# Spreading time of a dense particle track by ambipolar diffusion

An ion that crosses a semiconductor leaves a column of electron–hole pairs. The ten problems below find how long the pair density on the axis of this column stays above the doping density. At each **Predict** prompt, write down an answer before reading on.

## Premises and conventions

The distance from the track axis is $r$, and a prime means $\partial/\partial r$. Radial fluxes and the radial field $E$ count as positive outward. The elementary charge is $q>0$, the permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$, and the thermal voltage is $V_T=k_BT/q$.

1. The semiconductor is uniform and n-type, with fully ionised donors of density $N_d$. The equilibrium electron density is $N_d$, the equilibrium hole density is set to zero, and no field is applied.
2. The track is straight, infinitely long, uniform along its length and cylindrically symmetric.
3. From $t=0$ on, the carriers have the constant lattice temperature $T$ and obey Boltzmann statistics. They drift and diffuse with constant coefficients, linked by the Einstein relations $\mu_n=D_n/V_T$ and $\mu_p=D_p/V_T$. We take $D_n>D_p$.
4. Pairs neither recombine nor leave through a contact. Problem 9 adds both losses.
5. The track is quasi-neutral: electrons and holes have the same excess density $\delta(r,t)$, so their densities are $n=N_d+\delta$ and $p=\delta$. Problem 8 checks this on the axis.

A sixth premise enters in Problem 4.

## Problem 1. The initial track

The ion deposits an energy $S$ per unit length, and each pair costs a mean energy $w$. The initial pair density is proportional to $\exp(-r^2/b^2)$. Find the number $N$ of pairs per unit length and the normalised initial density.

**Solution.** A length $L$ of track receives the energy $SL$ and holds $SL/w$ pairs, so

$$N=\frac{S}{w}.$$

> **Predict.** If $b$ is doubled at fixed $N$, by what factor does the density on the axis change?

Write $\delta(r,0)=A_0\exp(-r^2/b^2)$ and add up the rings of area $2\pi r\,dr$. The substitution $u=r^2/b^2$ gives

$$N=\int_0^\infty A_0e^{-r^2/b^2}\,2\pi r\,dr=\pi b^2A_0\int_0^\infty e^{-u}\,du=\pi b^2A_0 .$$

Hence

$$\delta(r,0)=\frac{N}{\pi b^2}\,e^{-r^2/b^2}. \tag{1}$$

The axial density is that of $N$ pairs per length spread evenly over a disc of radius $b$. Doubling $b$ divides it by 4.

## Problem 2. One flux for two carriers

The particle fluxes of electrons and holes are

$$\Gamma_n=-D_n n'-\mu_n nE,\qquad \Gamma_p=-D_p p'+\mu_p pE .$$

Show that they are equal, find the field, and obtain one equation for $\delta$.

**Solution.** By premises 4 and 5, the two continuity equations read

$$\frac{\partial\delta}{\partial t}=-\frac1r\,(r\Gamma_n)',\qquad \frac{\partial\delta}{\partial t}=-\frac1r\,(r\Gamma_p)' .$$

Subtracting them shows that $r(\Gamma_p-\Gamma_n)$ does not depend on $r$. The fluxes are finite on the axis, so this product is zero there, and therefore everywhere. Call the common flux $\Gamma$.

> **Predict.** Electrons have the larger diffusion coefficient. Which way must the field point to keep the two fluxes equal?

Put $n'=p'=\delta'$ into $\Gamma_n=\Gamma_p$ and use the Einstein relations:

$$-D_n\delta'-D_n n\frac{E}{V_T}=-D_p\delta'+D_p p\frac{E}{V_T}.$$

Solving for the field gives

$$E=-V_T\,\frac{(D_n-D_p)\,\delta'}{D_n n+D_p p}. \tag{2}$$

Where the density falls outward, $\delta'<0$ and $E>0$. The field points outward, holding the electrons back and pushing the holes on. Insert it into the hole flux:

$$\Gamma=-D_p\delta'\left[1+\frac{(D_n-D_p)\,p}{D_n n+D_p p}\right]=-\frac{D_nD_p\,(n+p)}{D_n n+D_p p}\,\delta' .$$

This has the form of Fick's law with a coefficient that depends on density. Continuity then gives

$$\frac{\partial\delta}{\partial t}=\frac1r\big(rD(\delta)\,\delta'\big)',\qquad D(\delta)=\frac{D_nD_p\,(N_d+2\delta)}{D_nN_d+(D_n+D_p)\,\delta}. \tag{3}$$

## Problem 3. The coefficient of a dense track

Find the limits of $D(\delta)$ at low and at high density, and show that $D(\delta)$ lies between them.

**Solution.** For $\delta\to0$, equation (3) gives $D=D_p$: a dilute track spreads with the coefficient of the minority carriers.

> **Predict.** At high density, can the pairs be made to spread arbitrarily fast by raising $D_n$ at fixed $D_p$?

For $\delta/N_d\to\infty$ the terms in $N_d$ drop out, and $D$ tends to the ambipolar diffusion coefficient

$$D_a=\frac{2D_nD_p}{D_n+D_p}. \tag{4}$$

The ratio $D_a/D_p=2D_n/(D_n+D_p)$ lies between 1 and 2. However large $D_n$ is, the field can at most double the flux that the holes would carry by their own diffusion.

To place $D(\delta)$ between its limits, abbreviate its denominator as $Q=D_nN_d+(D_n+D_p)\delta$ and subtract:

$$D-D_p=\frac{D_p(D_n-D_p)\,\delta}{Q},\qquad D_a-D=\frac{D_a(D_n-D_p)\,N_d}{2Q}.$$

Neither difference is negative for $\delta\ge0$, so

$$D_p\le D(\delta)\le D_a. \tag{5}$$

At $\delta=N_d$ the relative shortfall $(D_a-D)/D_a$ equals $(D_n-D_p)/[2(2D_n+D_p)]$, which is less than 1/4. It decreases at higher density because $Q$ grows.

## Problem 4. The spreading Gaussian

Adopt **premise 6**: $D(\delta)$ is replaced by $D_a$ at all densities. Problem 7 bounds the effect of this replacement. Solve

$$\frac{\partial\delta}{\partial t}=D_a\left(\delta''+\frac{\delta'}{r}\right) \tag{6}$$

with the initial density (1).

**Solution.** Try a Gaussian whose height and squared width depend on time, $\delta=A(t)\exp[-r^2/s(t)]$, with $s(0)=b^2$.

> **Predict.** The pairs spread in two dimensions and their number is conserved. With what power of $t$ does the axial density fall at late times?

With a dot for the time derivative, the two sides of (6) contain

$$\frac{\partial\delta}{\partial t}=\left(\frac{\dot A}{A}+\frac{r^2\dot s}{s^2}\right)\delta,\qquad \delta''+\frac{\delta'}{r}=\left(-\frac4s+\frac{4r^2}{s^2}\right)\delta .$$

The equation must hold at every $r$, so the terms in $r^2$ and the terms free of $r$ must match separately:

$$\dot s=4D_a,\qquad \frac{\dot A}{A}=-\frac{4D_a}{s}=-\frac{\dot s}{s}.$$

The first condition gives $s=b^2+4D_at$. The second says that $As$ is constant, and (1) fixes the constant as $N/\pi$. Therefore

$$\delta(r,t)=\frac{N}{\pi s}\,e^{-r^2/s},\qquad s=b^2+4D_at. \tag{7}$$

By the uniqueness theorem for bounded solutions of the diffusion equation, this is the solution sought. On the axis,

$$\delta(0,t)=\frac{N}{\pi\,(b^2+4D_at)}, \tag{8}$$

which falls as $1/t$ once $4D_at\gg b^2$.

Integrating (7) over rings gives the number of pairs per length inside a radius $r$:

$$M(r,t)=N\left(1-e^{-r^2/s}\right). \tag{9}$$

It tends to $N$ at large $r$ at every time, so pairs are conserved. Weighting the rings with $r^2/N$ gives $\langle r^2\rangle=s$, so $\sqrt s$ is the root-mean-square radius of the track.

## Problem 5. The spreading time

Define the spreading time $t_s$ as the time at which the excess density on the axis has fallen to $N_d$. Find $t_s$ and the condition for it to be positive.

**Solution.** Setting (8) equal to $N_d$ requires $s=R^2$, where

$$R^2=\frac{N}{\pi N_d}.$$

A cylinder of radius $R$ contains as many donors as the track contains pairs.

> **Predict.** Two tracks have the same $N$, and one starts wider. Which reaches $N_d$ first?

Solving $b^2+4D_at_s=R^2$ gives the central result,

$$\boxed{\,t_s=\frac{1}{4D_a}\left(\frac{N}{\pi N_d}-b^2\right)\,} \tag{10}$$

It is positive if $N>\pi b^2N_d$, that is, if the initial axial density exceeds the doping. We call such a track dense.

The wider track reaches $N_d$ first. By (7), a Gaussian of width $b$ is the profile that a line of pairs would reach after a time $b^2/(4D_a)$, and (10) subtracts this head start. For $b\ll R$ the spreading time approaches $N/(4\pi D_aN_d)$, which is proportional to the deposited energy per length and inversely proportional to the doping. Dropping $b^2$ changes $t_s$ by the fraction $b^2/(R^2-b^2)$.

## Problem 6. The dense core

The core is the region in which $\delta>N_d$. Find its radius $r_c$, its largest radius, and the number of pairs per length inside it.

**Solution.** Set (7) equal to $N_d$ and take the logarithm:

$$r_c^2=s\,\ln\frac{R^2}{s},\qquad b^2\le s\le R^2. \tag{11}$$

> **Predict.** The root-mean-square radius grows steadily. Does the core radius do the same?

The derivative of $r_c^2$ with respect to $s$ is $\ln(R^2/s)-1$, and the second derivative is $-1/s$. There is thus a maximum at $s=R^2/e$, with $e$ the base of natural logarithms. Provided $R^2>eb^2$, the core first grows and reaches

$$r_{\max}=\frac{R}{\sqrt e}\quad\text{at}\quad t_m=\frac{R^2/e-b^2}{4D_a}. \tag{12}$$

It then shrinks and vanishes at $t_s$. At its edge $\exp(-r_c^2/s)=s/R^2$, so (9) gives

$$M(r_c,t)=N\left(1-\frac{s}{R^2}\right)=4\pi D_aN_d\,(t_s-t).$$

The core loses pairs at the constant rate $4\pi D_aN_d$ per length, and $t_s$ is the time at which it is empty.

## Problem 7. Bounds without premise 6

At $t_s$ the density nowhere exceeds $N_d$, so $D(\delta)$ is below $D_a$. Let $\delta$ now be a smooth, non-negative solution of the nonlinear equation (3) that starts from (1) and conserves $N$. Bound the time $t_*$ at which its axial value equals $N_d$.

**Solution.** Work with the enclosed number $M=\int_0^r2\pi x\,\delta(x,t)\,dx$. Define the operator $\mathcal L$ by $\mathcal LM=M''-M'/r$. Since $M'=2\pi r\delta$, we have $\mathcal LM=2\pi r\delta'$. The enclosed number changes by the flux through the boundary:

$$\frac{\partial M}{\partial t}=-2\pi r\,\Gamma=D(\delta)\,\mathcal LM .$$

> **Predict.** In view of (5), is $t_*$ earlier or later than $t_s$?

Let $M_c$ be the function (9) for a constant coefficient $D_c$, with $s_c=b^2+4D_ct$. It obeys $\partial M_c/\partial t=D_c\,\mathcal LM_c$, and

$$\mathcal LM_c=-\frac{4Nr^2}{s_c^2}\,e^{-r^2/s_c}\le0 .$$

The difference $W=M-M_c$ therefore satisfies

$$\frac{\partial W}{\partial t}-D(\delta)\,\mathcal LW=\big[D(\delta)-D_c\big]\,\mathcal LM_c .$$

This is a parabolic equation for $W$ with a positive diffusion coefficient and no term in $W$ itself. Moreover, $W$ vanishes at $t=0$, at $r=0$ and for $r\to\infty$. Under these conditions the maximum principle says that a non-negative right side makes $W\ge0$, and a non-positive one makes $W\le0$.

By (5), the choice $D_c=D_a$ gives the first case and $D_c=D_p$ gives the second. Divide the two inequalities for $M$ by $\pi r^2$ and let $r\to0$:

$$\frac{N}{\pi(b^2+4D_at)}\le\delta(0,t)\le\frac{N}{\pi(b^2+4D_pt)} .$$

The left member exceeds $N_d$ before $t_s$, and the right member is below $N_d$ after $t_sD_a/D_p$. Hence

$$t_s\le t_*\le\frac{D_a}{D_p}\,t_s<2t_s. \tag{13}$$

Equation (10) is thus a lower bound on the spreading time of the nonlinear problem, and it lies within a factor of 2 of that time.

## Problem 8. A check of quasi-neutrality

The field (2) needs a space charge $\rho$, which premise 5 left out of the densities. For the Gaussian (7), find the relative imbalance $\eta=\rho/(q\delta)$ on the axis.

**Solution.** Write $\delta_0=\delta(0,t)$. Since $\delta'=-2r\delta/s$, the field to first order in $r$ is

$$E=\frac{2V_T(D_n-D_p)\,\delta_0}{s\,[D_nN_d+(D_n+D_p)\delta_0]}\;r .$$

> **Predict.** As the track spreads, does the relative imbalance on the axis grow or shrink?

Gauss's law, $\rho=\varepsilon\,(rE)'/r$, gives $\rho=2\varepsilon E/r$ for a field proportional to $r$. Use $s\delta_0=N/\pi$ and introduce the length

$$\ell=\frac{q^2}{4\pi\varepsilon k_BT},$$

at which the Coulomb energy of two elementary charges equals $k_BT$. Then

$$\eta=\frac{D_n-D_p}{\ell\,[(D_n+D_p)N+\pi D_nN_d\,s]}<\eta_0=\frac{D_n-D_p}{D_n+D_p}\,\frac{1}{N\ell}. \tag{14}$$

The imbalance shrinks as $s$ grows. Premise 5 is self-consistent on the axis at all times if $N\ell\gg1$, that is, if a piece of track of length $\ell$ holds many pairs.

## Problem 9. A junction and a finite lifetime

Keep premise 6, but let the track fill the half-space $z>0$. Model a junction at $z=0$ as a plane that absorbs pairs, so that $\delta=0$ there, and let pairs recombine with a constant lifetime $\tau$. How much earlier does the axial density at depth $z$ reach $N_d$?

**Solution.** The diffusion equation becomes

$$\frac{\partial\delta}{\partial t}=D_a\left(\delta''+\frac{\delta'}{r}+\frac{\partial^2\delta}{\partial z^2}\right)-\frac{\delta}{\tau}.$$

> **Predict.** Do these losses change the radial shape of the track?

The radial and depth operators act on different variables, so try the Gaussian (7) times a factor $f(z,t)$. The factor must obey $\partial f/\partial t=D_a\,\partial^2f/\partial z^2-f/\tau$, vanish at $z=0$, and tend to 1 as $t\to0$ for $z>0$. Differentiation confirms that these conditions are met by

$$f(z,t)=\operatorname{erf}\!\left(\frac{z}{\sqrt{4D_at}}\right)e^{-t/\tau}. \tag{15}$$

The radial shape is unchanged. The axial density reaches $N_d$ at the time $t_L$ that solves

$$b^2+4D_at_L=R^2f(z,t_L). \tag{16}$$

Because $f<1$, we have $t_L<t_s$. Subtracting (16) from $b^2+4D_at_s=R^2$, and using the fact that $f$ decreases with time, gives

$$0<t_s-t_L<\frac{R^2}{4D_a}\,\big[1-f(z,t_s)\big]. \tag{17}$$

For $b\ll R$, the relative shift is therefore small if $z\gg R$ and $\tau\gg t_s$.

## Problem 10. An argon-ion track in a germanium photodiode

An argon ion crosses the neutral n-type base of a germanium photodiode at right angles to the junction, at $T$ = 300 K. The compiled values for this temperature are a static dielectric constant of 16.2 (Ioffe Institute) and a band gap of 0.66 eV (Wing 2021).

The remaining inputs are assumed parameters of a model diode. The results that follow belong to this model and are not measured properties of germanium.

| Assumed parameter | Value |
|---|---|
| Deposited energy per length $S$ | 3 MeV/µm |
| Mean energy per pair $w$ | 3 eV |
| Initial width $b$ | 0.5 µm |
| Donor density $N_d$ | 10¹⁵ cm⁻³ |
| Electron coefficient $D_n$ | 100 cm²/s |
| Hole coefficient $D_p$ | 50 cm²/s |
| Lifetime $\tau$ | 1000 ns |

(a) Show that the track is dense. (b) Find the spreading time. (c) Follow the core. (d) Vary the width and the doping. (e) Apply the checks of Problems 7 to 9, the last at a depth of 40 µm.

**Solution.**

**(a)** The assumed energy per pair is 4.55 times the band gap, so it suffices to create a pair. The track holds $N=S/w$ = 1.00 × 10¹⁰ pairs per centimetre, which is a charge of 0.160 pC/µm of each sign. By (1), the initial axial density is 1.27 × 10¹⁸ cm⁻³. This is 1270 times the doping, so the track is dense.

**(b)** Equation (4) gives $D_a$ = 66.7 cm²/s. The cylinder that holds as many donors as pairs has the radius $R$ = 17.8 µm. Equation (10) then gives

$t_s=(R^2-b^2)/(4D_a)$ = **11.9 ns**.

**(c)** Equations (7), (8), (11) and (12) give the following history.

| Time (ns) | $\sqrt s$ (µm) | $\delta(0,t)/N_d$ | $r_c$ (µm) |
|---|---|---|---|
| 0 | 0.5 | 1270 | 1.34 |
| 0.1 | 1.71 | 109 | 3.70 |
| 1 | 5.19 | 11.8 | 8.15 |
| $t_m$ = 4.38 | 10.8 | 2.72 | 10.8 |
| $t_s$ = 11.9 | 17.8 | 1 | 0 |

The axial density falls throughout, while the core widens to a radius of 10.8 µm before it collapses.

**(d)**

> **Predict.** Which changes $t_s$ more: doubling the initial width or doubling the doping?

Doubling $b$ shortens $t_s$ by $3b^2/(4D_a)$, which is 0.24 % of its value. Doubling $N_d$ halves $R^2$ and gives $t_s$ = 5.96 ns, less than half the original time. The doping has the larger effect, because $b^2/R^2$ is as small as 7.9 × 10⁻⁴.

**(e)** The length $\ell$ is 3.44 nm, so $N\ell$ = 3440. By (14), the relative charge imbalance on the axis stays below 9.7 × 10⁻⁵, consistent with premise 5.

With the density-dependent coefficient (3) and no losses, the bounds (13) place the spreading time between 11.9 ns and 15.9 ns.

The figure compares the axial density (8), for $D_a$ = 66.7 cm²/s, with that of the same track spreading with $D_p$ = 50 cm²/s, both for $N$ = 1.00 × 10¹⁰ cm⁻¹ and $b$ = 0.5 µm and without losses. Both curves fall almost as $1/t$ over the times shown, and they cross the doping level $N_d$ at $t_s$ and at $t_sD_a/D_p$, respectively. The axial density of the nonlinear problem lies between the curves, so it reaches $N_d$ between the two marked times.

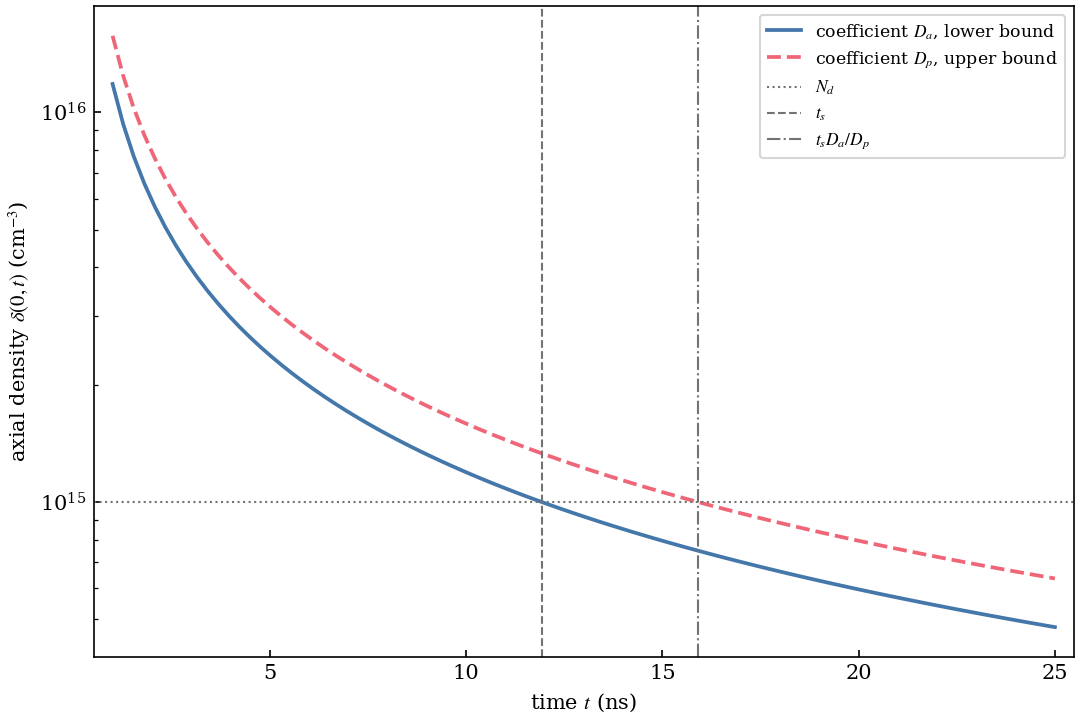

With the constant coefficient $D_a$ and both losses, (15) gives $f(z,t_s)$ = 0.9866 at the stated depth. The bound (17) limits the shift to 0.159 ns. Solving (16) numerically gives $t_L$ = 11.8 ns, which is 1.3 % below $t_s$.

Under premises 1 to 6, the argon-ion track in the model diode thus keeps an axial pair density above the doping for 11.9 ns, by which time its root-mean-square radius has grown from 0.5 µm to 17.8 µm.